Dear colleague,

Two readings of your probe, one just out of contact and one just in contact, determine the temperature of the surface under it once one ratio of conductances is known. I derive this for two thermal nodes, put in numbers, and then show that larger linear networks obey the same formula.

\paragraph{Two nodes.}
One node is the tip, at temperature $T$. The other, at $\Theta$, stands for the spot of your platinum heater line beneath it. The tip receives a heating power $P_p$ and is joined to the probe base by a conductance $G_p$. The spot receives $P_s$ and is joined to the substrate, through the silicon dioxide, by $G_s$. Base and substrate are held at $T_0$.

My premises are that both readings are steady, that the thermometer reports $T$, and that the powers, $G_p$ and $G_s$ depend neither on temperature nor on contact. In vacuum no gas bridges the gap, and the model omits radiation. The conductance $G$ between the nodes is therefore zero out of contact; in contact I take it to be a constant $G_{ts}>0$. The heat balances are
\begin{equation}
\begin{aligned}
G_p(T-T_0)+G(T-\Theta)&=P_p,\\
G_s(\Theta-T_0)+G(\Theta-T)&=P_s .
\end{aligned}
\label{balance}
\end{equation}
Out of contact, the tip reading and the undisturbed line temperature are
\begin{equation}
T_{nc}=T_0+\frac{P_p}{G_p},\qquad T_s^0=T_0+\frac{P_s}{G_s}.
\label{free}
\end{equation}
In contact, write $T=T_c$ and $\Theta=T_s$, and let $Q$ be the heat flow from line to tip. Subtracting the balances \eqref{balance} for the two states removes the powers and $T_0$. Together with the law of the contact this gives
\begin{equation}
T_c-T_{nc}=\frac{Q}{G_p},\qquad
T_s-T_c=\frac{Q}{G_{ts}},\qquad
T_s^0-T_s=\frac{Q}{G_s}.
\label{drops}
\end{equation}
Adding the three differences completes the solution:
\begin{equation}
Q=\frac{T_s^0-T_{nc}}{1/G_p+1/G_{ts}+1/G_s}.
\label{flow}
\end{equation}

\paragraph{The result.}
Eliminating $Q$ between the first two relations in \eqref{drops} gives
\begin{equation}
\boxed{T_s=T_c+\frac{G_p}{G_{ts}}\,(T_c-T_{nc})}
\label{result}
\end{equation}
for the spot while the tip touches it. The third relation supplies the undisturbed temperature,
\begin{equation}
T_s^0=T_c+G_p\left(\frac{1}{G_{ts}}+\frac{1}{G_s}\right)(T_c-T_{nc}).
\label{undisturbed}
\end{equation}
If $T_c=T_{nc}$, then $Q=0$ and $T_c=T_s=T_s^0$. At this null the tip is at the sample temperature and leaves it undisturbed, whatever the values of the conductances.

\paragraph{Numbers.}
Take $T_0=300$~K and the assumed parameters $G_p=2\,\mu$W/K, $G_{ts}=0.1\,\mu$W/K, $G_s=5\,\mu$W/K and $P_s=500\,\mu$W. The resulting numbers belong to the model. Equations \eqref{free}--\eqref{flow} give $T_s^0=400.00$~K and, for three probe powers:

\begin{center}
\begin{tabular}{ccccc}
$P_p$ ($\mu$W) & $T_{nc}$ (K) & $T_c$ (K) & $Q$ ($\mu$W) & $T_s$ (K)\\
\hline
0 & 300.00 & 304.67 & $9.35$ & 398.13\\
200 & 400.00 & 400.00 & $0$ & 400.00\\
300 & 450.00 & 447.66 & $-4.67$ & 400.93
\end{tabular}
\end{center}

The unheated tip warms by 4.673~K on contact. With $G_p/G_{ts}=20$, equation \eqref{result} turns this step into $T_s=398.13$~K, as in the table; the tip has cooled the spot by 1.87~K. The second row is the null. In the third the tip heats the line, and the step is negative.

\paragraph{A contact that varies along the scan.}
Suppose $G_{ts}$ is halved at another point with the same $T_s^0$ and $G_s$. The step of the unheated tip becomes 2.415~K. Equation \eqref{result} with the old ratio then returns 350.7~K, although the spot is at 399.0~K.

A second probe power removes this error. By \eqref{drops} and \eqref{flow}, the step $D=T_c-T_{nc}$ is
\begin{equation}
D=\frac{T_s^0-T_{nc}}{1+G_p/G_{ts}+G_p/G_s},
\end{equation}
a linear function of $T_{nc}$ that vanishes at $T_s^0$. Two different powers $a$ and $b$, applied at one point with the same contact, locate this zero:
\begin{equation}
T_s^0=\frac{D_a\,T_{nc,b}-D_b\,T_{nc,a}}{D_a-D_b}.
\end{equation}
No conductance appears. The first and third powers of the table give 400.00~K with the original contact and 400.00~K with the halved one.

The step $D$ is plotted against $T_{nc}$ for the original contact, $G_{ts}=0.1\,\mu$W/K, and for the halved one, with $G_p=2\,\mu$W/K and $G_s=5\,\mu$W/K held fixed; the points mark the first and third powers. The contact sets the slope of each line but not its zero: both cross $D=0$ at $T_s^0=400.00$~K.

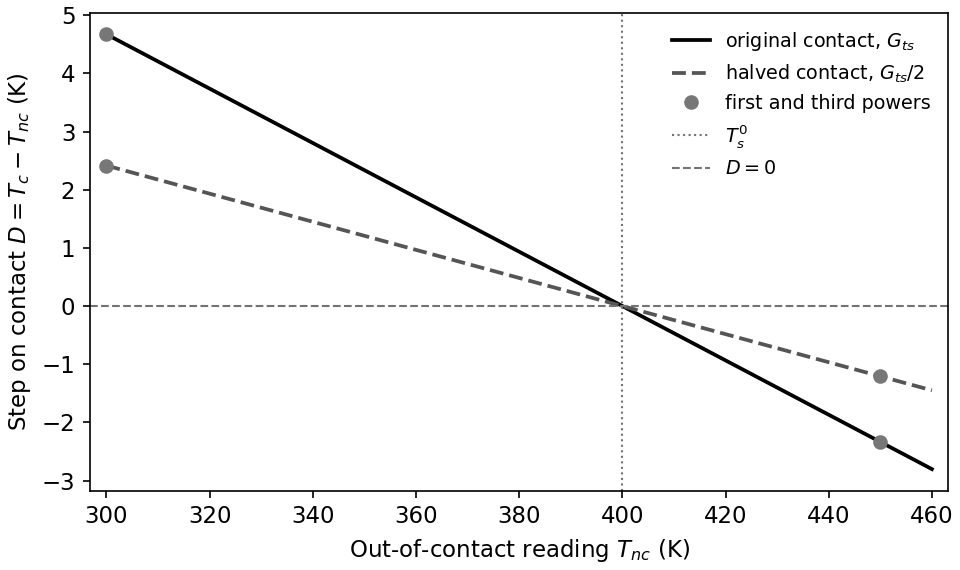

\paragraph{The general statement.}
Now let the probe be any network of constant conductances with fixed sources, each node having a path to the base, and let it touch the sample through one tip node $t$. Its temperatures obey
\begin{equation}
\mathsf{K}\,\mathbf{T}=\mathbf{b}+Q\,\mathbf{e}_t .
\end{equation}
Here $\mathsf K$ is the conductance matrix, invertible because of those paths, $\mathbf b$ holds the sources and base terms, and $\mathbf e_t$ is the unit vector of the tip node. Subtracting the solution for $Q=0$ gives $T_c-T_{nc}=Q\,(\mathsf K^{-1})_{tt}$. This is the first relation in \eqref{drops}, with
\begin{equation}
G_p=\frac{1}{(\mathsf K^{-1})_{tt}},
\end{equation}
the conductance from tip to base. The contact law is unchanged, so \eqref{result} holds for any distribution of the probe's heating. The same subtraction for a linear sample network defines $G_s$ and yields \eqref{undisturbed}.

As a check, take a chain of four nodes, numbered from base to tip, with four links $k=4G_p$, the first attached to the base. Then $(\mathsf K^{-1})_{ij}=\min(i,j)/k$. Heating each node with $p=2P_p/5$ gives $T_{nc}=T_0+10p/k$, the value in \eqref{free}. Solving the five balances of chain and spot directly, at the third power, gives $T_c=447.66$~K and $T_s=400.93$~K, as two nodes did.

The chain also shows why the thermometer must report the tip node. A sensor on node 3 changes by $3Q/k$ on contact, so its null still marks $Q=0$. Its reading there, however, is $T_0+9p/k=390.0$~K, while tip and line are both at 400.0~K.

Best wishes